## Conventions, functional and density

Hartree atomic units are used, so energies are in hartree and lengths in bohr. Indices $a,b,c$ label Cartesian components, repeated indices are summed, $\partial_a=\partial/\partial r_a$, and $\epsilon_{abc}$ is the antisymmetric symbol. A spin-unpolarized generalized-gradient functional is written

$$E[n]=\int f(n,\sigma)\,d^3r,\qquad \sigma=\partial_a n\,\partial_a n ,$$

with partial derivatives $f_n=\partial f/\partial n$ and $f_\sigma=\partial f/\partial\sigma$. Its first variation is $\int(f_n\,\delta n+2f_\sigma\,\partial_b n\,\partial_b\delta n)\,d^3r$. Integrating the second term by parts gives the potential

$$v=\frac{\delta E}{\delta n}=f_n-\partial_b\left(2f_\sigma\,\partial_b n\right). \tag{1}$$

The following premises hold throughout.

- The function $f$ is smooth for $n>0$, $\sigma\ge 0$, and has no explicit dependence on position.
- The density is positive and three times continuously differentiable away from the nuclei. At distance $\rho$ from a nucleus, $n$ and $\nabla n$ stay bounded and $n$ stays above a positive constant, while second and third derivatives of $n$ grow at most as $1/\rho$ and $1/\rho^2$.
- At large distance $n$, $f$, $nv$ and $f_\sigma\nabla n$ decay so fast that all surface integrals below vanish and all volume integrals converge.

By (1), $v=O(1/\rho)$ and $\nabla v=O(1/\rho^2)$ at a nucleus. Both are integrable in three dimensions.

**PBE exchange.** With $C=\frac34(3/\pi)^{1/3}$ and $k_0=(3\pi^2)^{1/3}$,

$$f=-C\,n^{4/3}F(s),\qquad s=\frac{|\nabla n|}{2k_0n^{4/3}},\qquad F(s)=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa}. \tag{2}$$

The parameters that define the functional are $\kappa$ = 0.804 and $\mu$ = 0.21951. A prime on $F$ denotes $d/ds$. Since $F$ depends on $s^2$, $f$ is smooth in $\sigma$ at $\sigma=0$.

**The ion.** Two electrons in the hydrogenic 1s orbital of a nucleus of charge $Z$ have the density

$$n(r)=\frac{2Z^3}{\pi}e^{-2Zr},\qquad \frac{dn}{dr}=-2Zn. \tag{3}$$

With $x=Zr$, equations (2) and (3) give $s=Z/(k_0n^{1/3})=(6\pi)^{-1/3}e^{2x/3}$, and hence $ds/dr=2Zs/3$. Because $C/k_0=3/(4\pi)$, the energy density is

$$f=-\frac{3Z}{4\pi}\,n\,\frac{F}{s}. \tag{4}$$

For the potential, $\partial s/\partial n=-4s/(3n)$ and $\partial s/\partial\sigma=s/(2\sigma)$ yield

$$f_n=-\tfrac43Cn^{1/3}(F-sF')=-\frac{3Z}{4\pi}\,\frac43\left(\frac Fs-F'\right),\qquad 2f_\sigma\frac{dn}{dr}=\frac{Cn^{1/3}sF'}{2Z}=\frac{3F'}{8\pi}.$$

The radial divergence of the last expression is $\frac{3}{8\pi}\left(\frac{2Z}{3}sF''+\frac{2F'}{r}\right)$. Equation (1) therefore becomes

$$v_x(r)=Zu(x),\qquad u(x)=-\frac{3}{4\pi}\left[\frac43\left(\frac Fs-F'\right)+\frac{sF''}{3}+\frac{F'}{x}\right]. \tag{5}$$

At the nucleus $v_x\to-A/r$ with $A=3F'(s_0)/(4\pi)$ and $s_0=(6\pi)^{-1/3}$. This gives $A$ = 0.0365 hartree bohr, independent of $Z$. At large $r$, $F'$ and $sF''$ fall as $s^{-3}$, so $v_x\to-Z(1+\kappa)/(\pi s)$, which decays as $e^{-2Zr/3}$. The ion thus satisfies the premises on the density and on the surface terms.

## The identities

For every functional and density obeying the premises,

$$n\,\partial_a v=\partial_bT_{ab},\qquad T_{ab}=\delta_{ab}(nv-f)+2f_\sigma\,\partial_an\,\partial_bn, \tag{6}$$

$$\int n\,\nabla v\,d^3r=0,\qquad \int n\,\mathbf r\times\nabla v\,d^3r=0. \tag{7}$$

For PBE exchange, in addition,

$$E_x=-\int n\,\mathbf r\cdot\nabla v_x\,d^3r=\int v_x\,(3n+\mathbf r\cdot\nabla n)\,d^3r. \tag{8}$$

The force density that $v$ exerts on the electrons is $-n\nabla v$. Equation (7) states that its total force and total torque vanish.

## First derivation: a local stress tensor

### The local balance

The product rule gives

$$n\,\partial_av=\partial_a(nv)-v\,\partial_an. \tag{9}$$

Insert (1) into the last term and move the outer derivative:

$$v\,\partial_an=f_n\,\partial_an-\partial_b(2f_\sigma\,\partial_bn)\,\partial_an$$
$$\phantom{v\,\partial_an}=f_n\,\partial_an+2f_\sigma\,\partial_bn\,\partial_a\partial_bn-\partial_b(2f_\sigma\,\partial_an\,\partial_bn).$$

Since $\partial_a\sigma=2\,\partial_bn\,\partial_a\partial_bn$, the first two terms on the last line are $f_n\partial_an+f_\sigma\partial_a\sigma=\partial_af$. Hence

$$v\,\partial_an=\partial_af-\partial_b(2f_\sigma\,\partial_an\,\partial_bn). \tag{10}$$

Substituting (10) into (9) gives (6). The tensor is symmetric because the gradient enters $f$ through the scalar $\sigma$, which makes the anisotropic part proportional to $\partial_an\,\partial_bn$.

### Force and torque

Remove a ball of radius $\delta$ around each nucleus and integrate (6) over the remaining space. The divergence theorem leaves integrals of $T_{ab}$ over the small spheres and over a large outer sphere. On a small sphere $T_{ab}=O(1/\delta)$ and the area is $4\pi\delta^2$, so its contribution vanishes as $\delta\to0$. The outer contribution vanishes by premise. This proves the first part of (7).

For the torque, the symmetry of $T_{ab}$ enters through

$$\epsilon_{cda}r_d\,\partial_bT_{ab}=\partial_b(\epsilon_{cda}r_dT_{ab})-\epsilon_{cba}T_{ab}. \tag{11}$$

The last term contracts an antisymmetric symbol with a symmetric tensor and is zero. The remaining divergence integrates to zero, because the factor $r_d$ is bounded at each nucleus and the outer surface term vanishes by premise. This proves the second part of (7). Moving the origin by $\mathbf c$ changes the torque integral by $-\mathbf c\times\int n\nabla v\,d^3r=0$, so the result holds about every point.

### Virial

Contract (6) with $-r_a$ and integrate by parts:

$$-\int n\,\mathbf r\cdot\nabla v\,d^3r=-\int r_a\,\partial_bT_{ab}\,d^3r=\int T_{aa}\,d^3r=\int\left[3(nv-f)+2\sigma f_\sigma\right]d^3r. \tag{12}$$

Multiplying (1) by $n$ and integrating by parts gives

$$\int nv\,d^3r=\int(nf_n+2\sigma f_\sigma)\,d^3r,$$

and therefore

$$-\int n\,\mathbf r\cdot\nabla v\,d^3r=\int(3nf_n+8\sigma f_\sigma-3f)\,d^3r. \tag{13}$$

Up to this point $f$ is a general semilocal function. For the form (2), direct differentiation yields

$$nf_n=\tfrac43f+\tfrac43Cn^{4/3}sF',\qquad \sigma f_\sigma=-\tfrac12Cn^{4/3}sF'.$$

In the combination $3nf_n+8\sigma f_\sigma$ the terms with $F'$ are $+4Cn^{4/3}sF'$ and $-4Cn^{4/3}sF'$. They cancel, so

$$3nf_n+8\sigma f_\sigma=4f. \tag{14}$$

The integrand on the right of (13) is then $f$, and the integral is $E_x$. This is the first form in (8). The second follows from $\nabla\cdot(n\mathbf r)=3n+\mathbf r\cdot\nabla n$ and one integration by parts. Its surface term at a nucleus is $O(1/\delta)\,\delta^2$ and vanishes.

### The stress in the ion

For the spherical density (3) the stress has a radial component $T_{rr}$ and two equal tangential components $T_{tt}$:

$$T_{tt}=nv_x-f,\qquad T_{rr}=T_{tt}-\frac{3Z}{4\pi}nF'. \tag{15}$$

The second relation uses $2f_\sigma(dn/dr)^2=\frac{3F'}{8\pi}(-2Zn)$. The balance (6) reduces to

$$n\frac{dv_x}{dr}=\frac{dT_{rr}}{dr}+\frac2r(T_{rr}-T_{tt}). \tag{16}$$

The total force on the ion, and the torque about its nucleus, vanish already by spherical symmetry. A half of the ion gives a sharper statement. Integrate the $z$ component of (6) over the half-space $z>0$ bounded by a plane through the nucleus. The outward normal on the plane is $-\hat{\mathbf z}$, and there $T_{zz}=T_{tt}$, so

$$\int_{z>0}n\,\partial_zv_x\,d^3r=-\int_{z=0}T_{tt}\,dA. \tag{17}$$

The left side equals $\pi\int_0^\infty r^2n\,(dv_x/dr)\,dr$, since the average of $\cos\theta$ over the hemisphere is one half. With $w=u+3F/(4\pi s)$, which is $(nv_x-f)/(Zn)$, equation (17) becomes

$$2Z^2\int_0^\infty x^2e^{-2x}\frac{du}{dx}\,dx=-4Z^2\int_0^\infty x\,e^{-2x}w\,dx. \tag{18}$$

Both sides evaluate to $Z^2$ times 0.1587 hartree/bohr. The value is positive, so the exchange force $-n\nabla v_x$ pulls the upper half towards the plane. Reflection gives the lower half the opposite force, and the sum is zero as (7) requires.

## Second derivation: moving the density

### One formula for three motions

This route uses the behaviour of the number $E[n]$ under displacements of the whole density, and no stress tensor. Let a family $n_\varepsilon$ with $n_0=n$ have the initial rate of change

$$\left.\frac{\partial n_\varepsilon}{\partial\varepsilon}\right|_0=-\nabla\cdot(n\,\boldsymbol\xi), \tag{19}$$

where $\boldsymbol\xi(\mathbf r)$ is a displacement field. If $E$ is differentiable along the family with functional derivative $v$, then

$$\left.\frac{dE[n_\varepsilon]}{d\varepsilon}\right|_0=-\int v\,\nabla\cdot(n\boldsymbol\xi)\,d^3r=\int n\,\boldsymbol\xi\cdot\nabla v\,d^3r. \tag{20}$$

The surface term $vn\,\boldsymbol\xi$ vanishes at a nucleus because $v=O(1/\rho)$ there. Each identity now follows from one choice of $\boldsymbol\xi$.

### Translation

Take $n_\varepsilon(\mathbf r)=n(\mathbf r-\varepsilon\mathbf e)$ with a constant vector $\mathbf e$. Its rate of change is $-\mathbf e\cdot\nabla n=-\nabla\cdot(n\mathbf e)$, so $\boldsymbol\xi=\mathbf e$. The substitution $\mathbf r'=\mathbf r-\varepsilon\mathbf e$ in the energy integral shows that $E[n_\varepsilon]=E[n]$. Equation (20) then reads

$$\mathbf e\cdot\int n\,\nabla v\,d^3r=0 .$$

Since $\mathbf e$ is arbitrary, the force integral vanishes.

### Rotation

Take $n_\varepsilon(\mathbf r)=n(R_\varepsilon^{-1}\mathbf r)$, where $R_\varepsilon$ rotates by the angle $\varepsilon$ about the unit vector $\boldsymbol\omega$. To first order $R_\varepsilon^{-1}\mathbf r=\mathbf r-\varepsilon\,\boldsymbol\omega\times\mathbf r$. The field $\boldsymbol\omega\times\mathbf r$ has zero divergence, so (19) holds with $\boldsymbol\xi=\boldsymbol\omega\times\mathbf r$. A rotation turns $\nabla n$ without changing its length and preserves volume, hence $E[n_\varepsilon]=E[n]$. Equation (20) gives

$$0=\int n\,(\boldsymbol\omega\times\mathbf r)\cdot\nabla v\,d^3r=\boldsymbol\omega\cdot\int n\,\mathbf r\times\nabla v\,d^3r .$$

Since $\boldsymbol\omega$ is arbitrary, the torque integral vanishes.

### Uniform scaling

Take $n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r)$, which keeps the electron number fixed. At $\lambda=1$,

$$\left.\frac{\partial n_\lambda}{\partial\lambda}\right|_1=3n+\mathbf r\cdot\nabla n=\nabla\cdot(n\mathbf r), \tag{21}$$

so $\boldsymbol\xi=-\mathbf r$. The gradient of $n_\lambda$ is $\lambda^4(\nabla n)(\lambda\mathbf r)$, and $n_\lambda^{4/3}$ also carries $\lambda^4$. The reduced gradient is therefore carried along unchanged, $s_\lambda(\mathbf r)=s(\lambda\mathbf r)$, and

$$E_x[n_\lambda]=-C\int\lambda^4n(\lambda\mathbf r)^{4/3}F(s(\lambda\mathbf r))\,d^3r=\lambda E_x[n]. \tag{22}$$

The derivative of the right side at $\lambda=1$ is $E_x[n]$. The derivative of the left side is $\int v_x(3n+\mathbf r\cdot\nabla n)\,d^3r$ by (21), or $-\int n\,\mathbf r\cdot\nabla v_x\,d^3r$ by (20). Both forms of (8) follow.

### Differentiability for the ion

The density (3) has a cusp, and a translation moves it. The derivative in (20) therefore needs a proof for this density.

Translation and rotation preserve $|\nabla n|=2Zn$ almost everywhere. Along these families the energy density is thus a function of the density alone, $g(n)=f(n,4Z^2n^2)$. From (2), with $s=Z/(k_0n^{1/3})$,

$$n\frac{dg}{dn}=-Cn^{4/3}\left(\frac43F-\frac13sF'\right).$$

Both $F$ and $sF'$ are bounded, so $|n\,dg/dn|$ is at most a constant times $n^{4/3}$. The rate $|\partial n_\varepsilon/\partial\varepsilon|$ is at most $2Zn_\varepsilon$ times the length of the displacement field, which grows at most linearly with distance. For small $|\varepsilon|$ the difference quotients of the energy density are hence bounded by a constant times $(1+r)e^{-8Zr/3}$, which is integrable. Dominated convergence permits differentiation under the integral.

Under scaling, (22) has the integrand $\lambda^4g(n(\lambda\mathbf r))$. For $\lambda$ near 1 its derivative is bounded by a constant times $(1+r)e^{-2Zr}$, and the same theorem applies.

Away from the nucleus the chain rule turns the derivative into $f_n\,\delta n+2f_\sigma\nabla n\cdot\nabla\delta n$, where $\delta n$ is the initial rate of change. The integration by parts that leads to $v$ leaves the term $2f_\sigma\,\delta n\,\nabla n$ on a sphere of radius $\delta$. This term is bounded and the area is $4\pi\delta^2$, so it vanishes as $\delta\to0$.

## The virial identity evaluated on the ion

The substitution $x=Zr$ turns the energy integral of (4) and the two forms in (8) into

$$\frac{E_x}{Z}=-\frac6\pi\int_0^\infty x^2e^{-2x}\frac Fs\,dx, \tag{23}$$

$$\frac{E_x}{Z}=-8\int_0^\infty x^3e^{-2x}\frac{du}{dx}\,dx=8\int_0^\infty x^2(3-2x)\,e^{-2x}u\,dx. \tag{24}$$

Their values are as follows.

- Energy density, (23): −0.61188 hartree.
- Gradient of the potential, first form in (24): −0.61188 hartree.
- Potential itself, second form in (24): −0.61188 hartree.

The stress route resolves the same number into two parts. By (12) and (15),

$$\frac{E_x}{Z}=24\int_0^\infty x^2e^{-2x}w\,dx-\frac6\pi\int_0^\infty x^2e^{-2x}F'\,dx. \tag{25}$$

The isotropic part $3(nv_x-f)$ contributes −0.5037 hartree, and the gradient part $2\sigma f_\sigma$ contributes −0.1082 hartree. Leaving out the gradient stress would change the virial by the second amount.

The scaling law (22) explains why $Z$ appears as a prefactor. The density for charge $Z$ is the density for unit charge scaled with $\lambda=Z$, so $E_x$ is proportional to $Z$.

The integrands of $E_x/Z$ in (23) and in the two forms of (24) are plotted against $x=Zr$ for the density (3), with $\kappa$ = 0.804 and $\mu$ = 0.21951. They distribute the energy differently over the ion, and the one with the potential itself changes sign at $x=3/2$, where the factor $3-2x$ vanishes. The signed area under each curve is nevertheless the same, −0.61188 hartree.

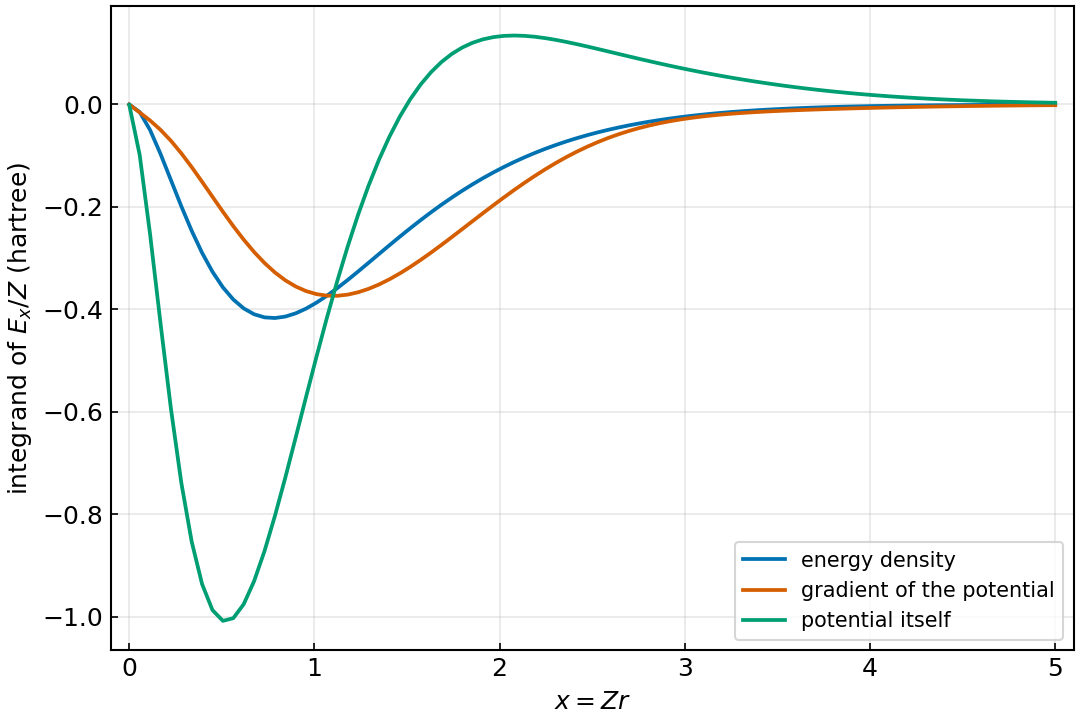

## What each route assumes

**The stress route** assumes the semilocal form $f(n,\sigma)$ and enough derivatives to write (6) pointwise. Three properties of $f$ enter at separate places.

- The absence of explicit position dependence gives the force identity. If $f$ depended explicitly on $\mathbf r$, the chain rule for $\partial_af$ would contain an extra term $\partial_a^{\rm expl}f$, and (6) would become $n\,\partial_av=\partial_bT_{ab}+\partial_a^{\rm expl}f$.
- The dependence on $\nabla n$ through $\sigma$ gives the symmetry of $T_{ab}$, and with it the torque identity.
- The homogeneity relation (14) turns the trace of the stress into the exchange energy.

In return the route gives a local balance, which also fixes the force on a part of the system, as in (17).

**The displacement route** assumes that $E$ is differentiable along the three families, that its derivative is represented by $v$, and that the surface terms in (20) vanish. It also assumes translation invariance, rotation invariance and the scaling law (22), one for each identity. The form $f(n,\sigma)$ serves to verify these properties for PBE exchange, and (20) itself does not use it. The integral identities (7) and (8) therefore hold for any density functional with the same properties, including a nonlocal one. If the scaling law is $E[n_\lambda]=\lambda^pE[n]$, the same step gives $-\int n\,\mathbf r\cdot\nabla v\,d^3r=pE$. The route yields integrals over all space and leaves the local stress undetermined.